# How dirty must the metal be?

An electron slightly above the Fermi level of a metal loses its energy by colliding with other electrons. In a strongly disordered metal at zero temperature, theory gives a simple low-energy law: the collision rate grows as $\varepsilon^{3/2}$, where $\varepsilon$ is the energy above the Fermi level.

The figure divides the full electron–electron rate by this law. Both are calculated for a thick free-electron metal with a Fermi energy of 5 eV. The mean free path $l$ is the average distance between collisions with static disorder.

You want the simple law to stay within 10 % of the full rate at every energy drawn up to 1 meV. **What is the longest mean free path you can allow?**

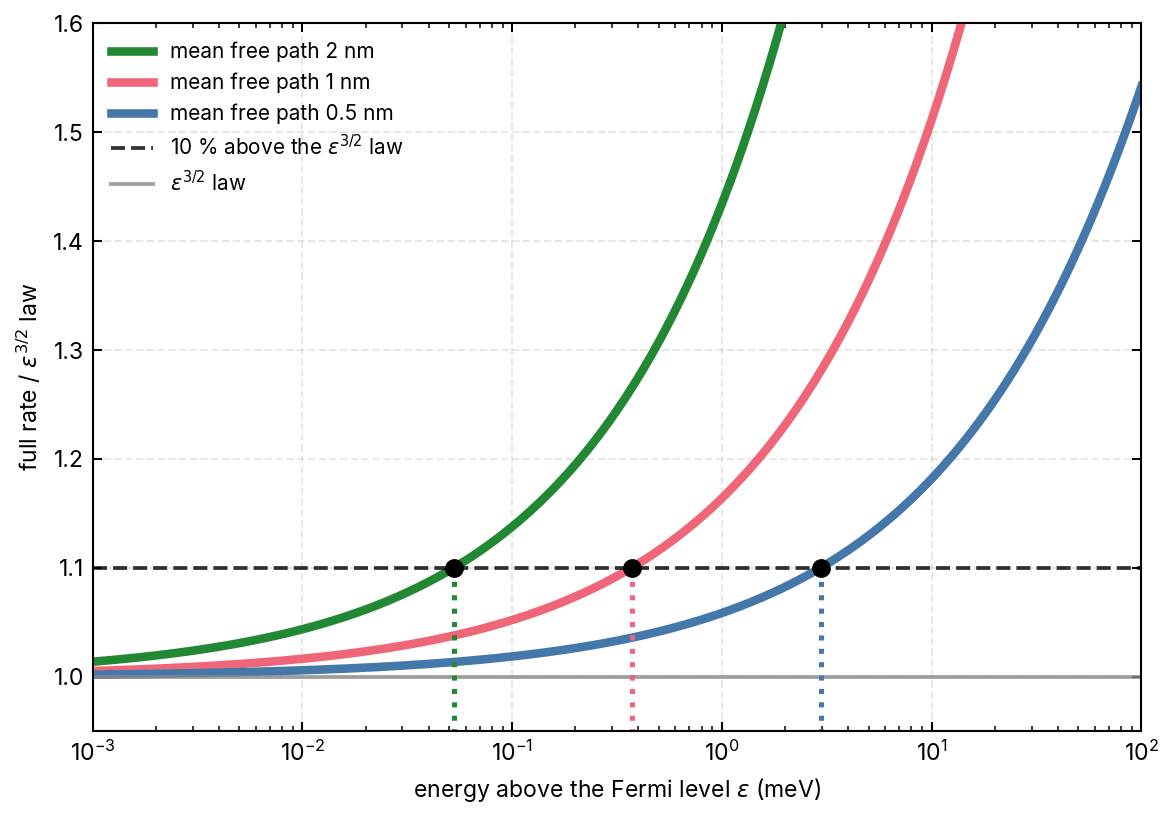

- **A.** 0.4 nm
- **B.** 0.7 nm
- **C.** 0.9 nm
- **D.** 1.4 nm

## Answer: B

The black dots mark where each curve reaches the 10 % limit. From the blue dot to the salmon one, $l$ doubles and the energy limit falls from about 3 to 0.4 meV, a factor close to $2^3$. So the limit varies roughly as $l^{-3}$, and it equals 1 meV at

$$l\approx 0.5\ \text{nm}\times 3^{1/3}\approx 0.7\ \text{nm}.$$

The cube has a physical origin. Diffusing electrons linger near each other, which produces a rate proportional to $l^{-3/2}\varepsilon^{3/2}$. Collisions with large momentum transfer add a term in $\varepsilon^2$ that depends only weakly on $l$. The second term divided by the first grows as $\sqrt{l^3\varepsilon}$, so a fixed percentage error means a nearly fixed $l^3\varepsilon$.

## Why the others fail

**A** follows if the limit varies as $1/l$, starting from the salmon dot. But follow the blue curve to 1 meV: it is still below the dashed line. A path of 0.5 nm already passes, so 0.4 nm is safe but not the longest.

**C** comes from drawing a straight line between the blue and salmon limits on ordinary, linear axes. The cubic rule puts the limit for 0.9 nm at only $0.4/0.9^3\approx0.5$ meV.

**D** turns the dependence on $l$ upside down. At 1 meV the salmon curve is already above the dashed line, and the green one is higher still. A path between theirs fails too.

**The range to remember:** for mean free paths from 0.5 to 2 nm in this model, the $\varepsilon^{3/2}$ law is good to about 10 % up to

$$\varepsilon\approx0.4\ \text{meV}\times\left(\frac{1\ \text{nm}}{l}\right)^3 .$$

Check it against the green dot, which played no part in finding the rule.